Spin summation rule for closed-shell Goldstone diagrams

Result. Let all orbital labels be spatial. A closed Goldstone diagram with L loops then carries the spin factor 2^L. An open path whose two ends have the same fixed spin carries the factor 1. With canonical restricted Hartree–Fock orbitals the second-order energy becomes

E₂ = Σ_ijab (ia|jb) [2(ia|jb) − (ib|ja)] / (ε_i + ε_j − ε_a − ε_b).

1. Premises and conventions

Labels i, j are occupied spatial orbitals, a, b are virtual ones, and p, q, r, s are any. Capitals I, J, A, B denote spin orbitals: I stands for the pair (i, σ_I), with σ_I = α or β. All sums over labels are unrestricted.

(P1) Each spatial orbital φ_p is real and is used for both spins, with one energy ε_p.
(P2) The reference determinant Φ₀ is closed-shell: each occupied φ_i holds an α and a β electron. Every ε_a lies above every ε_i.
(P3) The Hamiltonian contains no spin operators. Apart from the constant nuclear repulsion,

H = Σ_pq h_pq Σ_σ a†_pσ a_qσ + ½ Σ_pqrs (pq|rs) Σ_στ a†_pσ a†_rτ a_sτ a_qσ,

(pq|rs) = ∬ φ_p(1) φ_q(1) r₁₂⁻¹ φ_r(2) φ_s(2) d³r₁ d³r₂ (times e²/4πε₀ in SI units).

(P4) H₀ = Σ_pσ ε_p a†_pσ a_pσ, and the perturbation is V = H − H₀.

In a Goldstone diagram the Coulomb interaction is a line joining two dots. One dot carries the pair a†_pσ a_qσ, the other the pair a†_rτ a_sτ. A one-body interaction has a single dot. The integrals are not antisymmetrised. Every dot therefore has one line leaving (its creator) and one line entering (its annihilator), and by P3 both have the same spin.

2. Contractions conserve spin

Relative to the Fermi vacuum Φ₀, the nonzero contractions are

a†_pσ a_qτ → δ_pq δ_στ n_p (hole line),
a_pσ a†_qτ → δ_pq δ_στ (1 − n_p) (particle line),

with n_p = 1 for occupied and 0 for virtual orbitals. By P2, n_p does not depend on spin. Each line thus gives a factor δ_στ between the spins of the dots it joins.

3. Counting the spins

By Wick's theorem, a vacuum expectation value is the sum over all full contractions. Take one of them, with m dots of spins σ₁ … σ_m. The line leaving dot k enters some dot π(k). Since each dot has exactly one entering line, π is a permutation of the dots. Its cycles are the closed loops of the diagram.

The integrals are spin-free by P3. The energy denominators are spin-free by P1. The spin sum therefore separates from the orbital sum:

spin factor = Σ_σ₁…σ_m Π_k δ(σ_k, σ_π(k)).

Within one cycle the deltas make all spins equal, which leaves one free choice between α and β. Different cycles share no delta. Hence

spin factor = 2^L, with L the number of cycles.

A dot whose leaving line returns to it is a cycle of length one and also gives 2.

An open path begins and ends on external lines with prescribed spins. Its deltas set every spin on the path equal to both end spins. If the ends agree, one assignment survives and the factor is 1. If they differ, the factor is 0.

The argument used the form of the dots, not the origin of the integrals. It therefore also covers spin-free cluster operators such as T₂ = ½ Σ_ijab t_ij^ab Σ_στ a†_aσ a_iσ a†_bτ a_jτ, whose dots have the same form.

4. The sign of a closed diagram

The two-body string a†_p a†_r a_s a_q is regrouped as (a†_p a_q)(a†_r a_s) by two interchanges, so the sign of a given contraction pattern is unchanged. Pairs move past each other without a sign, so the pairs of one loop can be placed side by side:

a†₁ a₁ a†₂ a₂ … a†_m a_m, with a₁ joined to a†₂, …, a_m joined to a†₁.

Moving a†₁ to the far right takes 2m − 1 interchanges and gives a factor −1 per loop. Every contracted pair now reads a a†. For a hole line the original order is a† a, which costs one more interchange. With h hole lines,

sign = (−1)^(L + h).

5. Second order in spin orbitals

Rayleigh–Schrödinger theory gives E₂ = Σ_n |⟨Φ₀|V|n⟩|² / (E₀ − E_n), where n runs over the excited determinants and E₀, E_n are eigenvalues of H₀. For canonical restricted Hartree–Fock orbitals, single excitations drop out by Brillouin's theorem. Triple and higher excitations drop out because V contains at most two-body terms. Double excitations remain. Write

X = (IA|JB) = (ia|jb) δ(σ_I, σ_A) δ(σ_J, σ_B),
Y = (IB|JA) = (ib|ja) δ(σ_I, σ_B) δ(σ_J, σ_A),
D = ε_i + ε_j − ε_a − ε_b.

The matrix element is X − Y up to a sign. Unrestricted sums count each determinant four times, so

E₂ = ¼ Σ_IJAB (X − Y)² / D.

Exchanging the names A and B turns X into Y and leaves D unchanged. The X² and Y² sums are therefore equal, and

E₂ = ½ Σ_IJAB (X² − XY) / D.

These two terms are the two Goldstone diagrams. Number the dots 1, 2 on the lower interaction and 3, 4 on the upper one.

Direct term X²: loops 1→3→1 and 2→4→2. L = 2, h = 2, sign +, spin factor 4.
Exchange term XY: loop 1→3→2→4→1. L = 1, h = 2, sign −, spin factor 2.

Multiplying by the common ½ gives the coefficients +2 and −1:

E₂ = Σ_ijab (ia|jb) [2(ia|jb) − (ib|ja)] / D.

6. Opposite-spin and same-spin parts

In X² − XY, the factor X fixes σ_A = σ_I and σ_B = σ_J. Four choices of (σ_I, σ_J) remain.

Two choices have opposite spins. Then Y = 0, and with the prefactor ½

E_OS = Σ_ijab (ia|jb)² / D.

Two choices have equal spins. Then both terms survive, and

E_SS = Σ_ijab (ia|jb) [(ia|jb) − (ib|ja)] / D.

Their sum is E₂. Averaging E_SS with its copy under a ↔ b gives

E_SS = ½ Σ_ijab [(ia|jb) − (ib|ja)]² / D.

By P2, D < 0, so neither part can be positive.

7. Illustration: H₂ in a minimal basis

STO-3G gives each H atom one real basis function, χ_A or χ_B. Inversion symmetry then fixes the two molecular orbitals: φ₁ ∝ χ_A + χ_B, occupied, and φ₂ ∝ χ_A − χ_B, virtual. The sums reduce to i = j = 1 and a = b = 2. With K₁₂ = (12|12), both integrals in the bracket equal K₁₂:

E₂ = K₁₂ (2K₁₂ − K₁₂) / (2ε₁ − 2ε₂) = K₁₂² / [2(ε₁ − ε₂)].

For numbers, take a model with this orbital structure and the assumed parameters ε₁ = −16 eV, ε₂ = 18 eV and K₁₂ = 5 eV. The results belong to this model.

Direct diagram: 2K₁₂² / [2(ε₁ − ε₂)] = −0.735 eV
Exchange diagram: −K₁₂² / [2(ε₁ − ε₂)] = 0.368 eV
Sum: E₂ = −0.368 eV

The same-spin part is zero, since (12|12) − (12|12) = 0. The whole of E₂ is opposite-spin energy, as it must be for two electrons that share one spatial orbital.

A check without diagrams uses H₀ + λV. Among the determinants with one α and one β electron, two are even under inversion: φ₁² and φ₂². They are coupled by λK₁₂. Measure energies from 2ε₁ and let v₀, v₁ be the diagonal elements of V. The secular equation is

(λv₀ − E)(2ε₂ − 2ε₁ + λv₁ − E) = λ²K₁₂².

Insert E = λv₀ + λ²E₂ + … . The first factor starts with −λ²E₂, so the terms in λ² give −E₂ (2ε₂ − 2ε₁) = K₁₂². Hence E₂ = K₁₂² / [2(ε₁ − ε₂)] = −0.368 eV, in agreement with the diagrams.

The plot below compares the lower root of the secular equation, measured from λv₀, with the second-order term λ²E₂, for the model's ε₁, ε₂ and K₁₂ and an assumed difference v₁ − v₀ = −25 eV. The curves merge at small λ and separate as λ grows. At λ = 1 the root lies at −0.574 eV, below the second-order value of −0.368 eV.

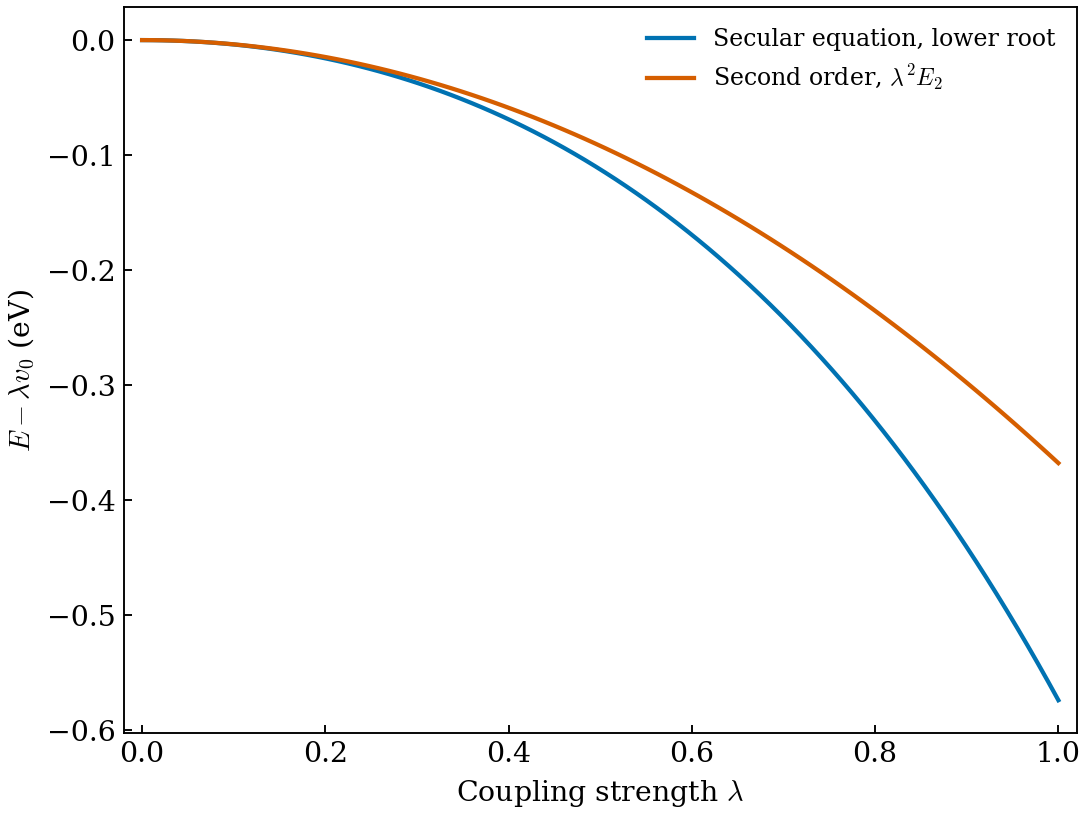

